SPREADING FLOOR OF APPARENT CONTACT RESISTIVITY

Statement

A conducting layer of thickness t and isotropic resistivity ρ_b lies on an insulator. A long metal contact with zero interface resistance covers part of its top face. Current that reaches this contact along the layer meets, beyond the sheet resistance up to the contact edge, the edge resistance

R_edge = R_sh δ/W,  δ = (2 ln 2/π) t = 0.441 t,  R_sh = ρ_b/t.  (1)

Transfer-length analysis of two such contacts, with gaps long compared with t, assigns this resistance to the interface and reports the apparent contact resistivity

ρ_app = R_sh δ² = (2 ln 2/π)² ρ_b t = 0.195 ρ_b t,  (2)

although the true value is zero. A true contact resistivity ρ_c > 0 gives a larger apparent value, so (2) is a floor.

Premises and conventions

• Conduction is ohmic and steady, and nothing varies along the contact width W. The problem is two-dimensional.
• The layer fills 0 < y < t. Its bottom y = 0 and its uncovered top are insulating.
• The contact covers x < 0 on the top y = t. The metal is at potential zero, and the layer beneath it is unchanged.
• A current I > 0 arrives from x = +∞ and leaves through the contact. The current density is J = −∇φ/ρ_b, so φ rises with x.
• The dissipated power near the contact edge is finite.
• Distance from the edge into the contact is v = −x.

Far from the edge the flow is uniform, and φ approaches E(x + λ) with E = ρ_b I/(Wt). The constant λ is the edge length: extrapolated to x = 0, the potential is Eλ, which is a resistance R_sh λ/W. For the perfect contact λ is called δ.

Proof

Step 1. Potential of the perfect contact

With z = x + iy, take

φ = (ρ_b I/(πW)) Re ζ,  ζ = 2 arsinh(e^(πz/2t)).  (3)

The real part of an analytic function is harmonic, so charge conservation holds inside the layer. The boundaries are checked in turn.

• Bottom, y = 0: the argument of arsinh is real and positive, hence Im ζ = 0.
• Contact, y = t and x < 0: the argument is ip with p = e^(πx/2t) < 1. Then ζ = 2i arcsin p, hence Re ζ = 0 and φ = 0.
• Uncovered top, y = t and x > 0: now p > 1 and ζ = 2 arcosh p + iπ, hence Im ζ = π.

Lines of constant Im ζ are streamlines, so no current crosses the two insulating faces. Between them Im ζ changes by π, and the current is (W/ρ_b)(ρ_b I/(πW))π = I, as required.

The solution is unique. The difference u of two solutions vanishes on the contact, has no normal derivative on the insulating faces and carries no net current at infinity. Green's identity then gives ∫|∇u|² dx dy = 0, so u is constant, and its value on the contact makes it zero.

Step 2. Edge length

For large s, arsinh s = ln(s + √(s² + 1)) = ln(2s) + O(s⁻²). With s = e^(πz/2t) this gives

ζ = πz/t + 2 ln 2 + O(e^(−πx/t)).

Inserted in (3), it yields φ → (ρ_b I/(Wt)) [x + (2 ln 2/π)t]. Comparison with E(x + λ) proves (1).

Step 3. The edge length is a mean entry distance

Let j(v) be the current density leaving through the contact, and p(v) = W j(v)/I its normalised form. Both φ and x are harmonic, so Green's second identity says that the boundary integral of φ ∂x/∂n − x ∂φ/∂n is zero. Its parts are as follows.

• The cut at large x = X contributes t[E(X + λ) − XE] = tEλ.
• The insulating faces contribute nothing, since both normal derivatives vanish there.
• The far left contributes nothing, since φ decays exponentially under the contact.
• On the contact ∂x/∂n = 0 and ∂φ/∂n = −ρ_b j, which contributes −ρ_b ∫ v j dv.

Since tE = ρ_b I/W,

λ = ∫₀^∞ v p(v) dv.  (4)

The value of φ on the contact was not used, so (4) also holds for ρ_c > 0.

For the perfect contact, the current entering beyond v is I Im ζ/π = (2I/π) arcsin(e^(−πv/2t)). Minus its derivative, divided by I, is

p₀(v) = (1/t) e^(−πv/2t)/√(1 − e^(−πv/t)).

The substitution e^(−πv/2t) = sin θ turns p₀ dv into (2/π)dθ, once the limits are put in ascending order, and v into −(2t/π) ln sin θ. Therefore

δ = −(4t/π²) ∫₀^(π/2) ln sin θ dθ = (4t/π²)(π/2) ln 2 = (2 ln 2/π)t.

This confirms Step 2 through the current distribution.

Step 4. Two contacts at a finite gap

Let a second perfect, long contact cover x > d, and put m = e^(−πd/t). The map u = −e^(πz/t) takes the layer to a half-plane, with the contacts at 0 < u < 1 and u > 1/m. The Schwarz–Christoffel integral

g = ∫₀^u ds/√(s(1 − s)(1 − ms))

takes this half-plane to a rectangle whose corners are the images of u = 0, 1, 1/m and ∞. The two contacts become opposite sides.

Define K(m) = ∫₀^(π/2) dθ/√(1 − m sin²θ). On the first contact s = sin²θ gives a side of twice the length K(m). Between the contacts s = 1 + (1/m − 1) sin²θ gives the distance

2 ∫₀^(π/2) dθ/√(m + (1 − m) sin²θ),

which is twice K(1 − m).

A conformal map preserves the resistance of a two-dimensional conductor. The rectangle has resistance ρ_b/W per square, so

R(d) = (ρ_b/W) K(1 − m)/K(m).  (5)

For small m the elliptic integrals have the expansion K(1 − m)/K(m) = (1/π)[4 ln 2 − ln m − m/2 + O(m²)]. Hence

R(d) = (R_sh/W)[d + 2δ − (t/2π) e^(−πd/t) + O(t e^(−2πd/t))].  (6)

The two edge resistances add, and the correction for a finite gap falls exponentially with d/t.

The exact contribution of the two edges, W R(d)/R_sh − d from (5), is compared with its long-gap value 2δ, both in units of t, so that the curve holds for every t, ρ_b and W. It lies well below 2δ at gaps much shorter than t, but at d = t it is only 0.79% lower.

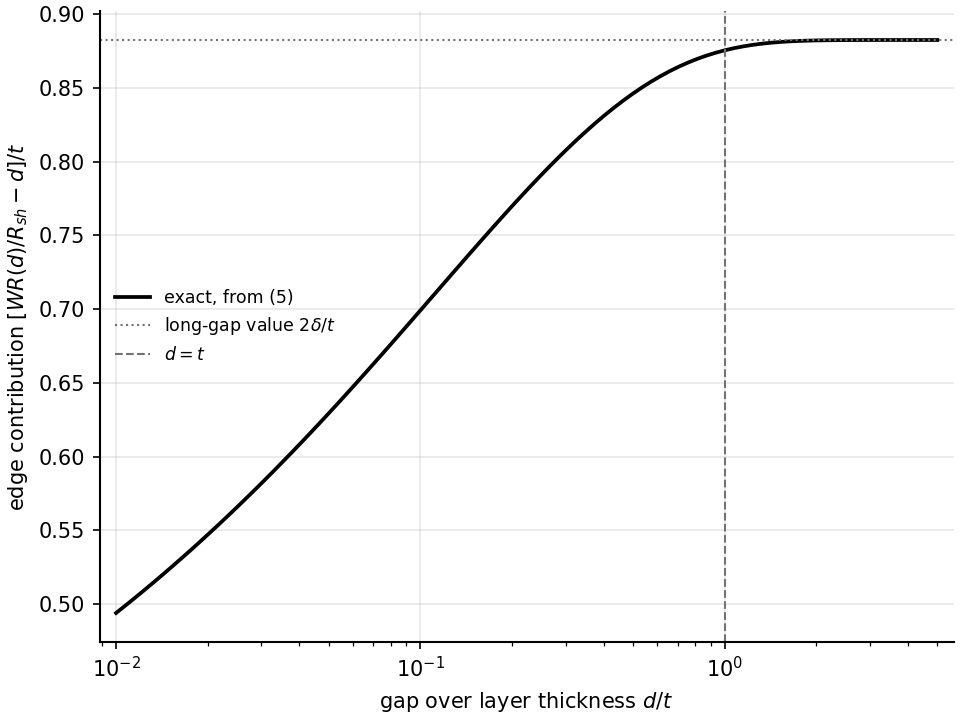

Step 5. What transfer-length analysis reports

The analysis treats the layer as a thin sheet under a resistive interface. Let V(v) be the sheet potential and i(v) the sheet current per unit width flowing into the contact region. Then

dV/dv = −R_sh i,  di/dv = −V/ρ_c,

so d²V/dv² = V/L_T² with L_T = √(ρ_c/R_sh). For a long contact V = V₀ e^(−v/L_T) and i(0) = V₀/(R_sh L_T). The contact resistance is V₀/(W i(0)) = R_sh L_T/W. Two contacts and their gap give the line

R(d) = (R_sh/W)(d + 2L_T).  (7)

The slope gives R_sh, the intercept gives L_T, and the reported value is R_sh L_T². For gaps long compared with t, (6) has the form (7) with L_T = δ. The reported value is therefore R_sh δ² = (ρ_b/t)(2 ln 2/π)² t², which is (2).

The sheet model has the entry density e^(−v/L_T)/L_T, whose mean is L_T. By (4), the analysis thus reads the mean entry distance of the current and converts it into a contact resistivity.

Step 6. Why the value is a floor

Let φ₀, j₀ belong to the perfect contact and φ₁, j₁ to a uniform ohmic interface with ρ_c > 0, at the same I. On the contact φ₀ = 0 and φ₁ = ρ_c j₁. Green's second identity for φ₁ and φ₀ receives tE²(λ − δ) from the cut at large x and −ρ_b ρ_c ∫ j₀ j₁ dv from the contact. Their sum is zero, and with E = ρ_b I/(Wt) this becomes

λ = δ + (ρ_c/R_sh) ∫₀^∞ p₀(v) p₁(v) dv.  (8)

The density p₀ is positive by its formula. For p₁, suppose that φ₁ were negative somewhere. Since φ₁ tends to zero on the far left and to +∞ on the far right, it would have a negative minimum, which by the maximum principle lies on the boundary. An insulating face is excluded, because the normal derivative at such a minimum cannot vanish. On the contact, current flows towards the minimum and out of the layer, so j₁ ≥ 0, whereas φ₁ = ρ_c j₁ < 0 demands the opposite. Hence φ₁ ≥ 0 and p₁ ≥ 0. As p₁ integrates to one, the integral in (8) is positive.

Thus λ > δ, and at long gaps the reported value R_sh λ² exceeds (2).

Step 7. What "long contact" means

Let the perfect contact cover −ℓ < x < 0 while the layer continues to the left, and put b = e^(−πℓ/t). Replace ζ in (3) by

ζ = 2 arsinh √q,  q = (e^(πz/t) + b)/(1 − b).

On the contact −1 < q < 0, so Re ζ = 0. On the insulating faces q > 0 or q < −1, so Im ζ is 0 or π. The boundary conditions and the total current are those of Step 1. For large x, ζ → πz/t + 2 ln 2 − ln(1 − b), and the edge length is

δ(ℓ) = (t/π) ln[4/(1 − e^(−πℓ/t))].  (9)

It tends to δ when e^(−πℓ/t) tends to zero, which is the meaning of "long" for the perfect contact.

Numerical illustration: p+ Ge on insulator

Consider a model p+ Ge layer with t = 150 nm and an assumed isotropic resistivity ρ_b = 5 × 10⁻⁴ Ω cm. Its sheet resistance is R_sh = 33.3 Ω per square. Perfect, long contacts of width W = 10 µm are placed at gaps of 450 nm and 900 nm.

Equation (5) gives the two resistances:

R(450 nm) = 1.9413 Ω
R(900 nm) = 3.4413 Ω

The straight line (7) through these points yields:

sheet resistance: 33.3 Ω per square
intercept at d = 0: 0.441 Ω
transfer length: 66.2 nm
apparent contact resistivity: 1.46 × 10⁻⁹ Ω cm²

The closed form (2) gives 1.46 × 10⁻⁹ Ω cm². The relative difference between the two values, 6.2 × 10⁻⁵, comes from the finite gaps. The model contacts have zero interface resistance, so the whole reported contact resistivity is current spreading in the layer.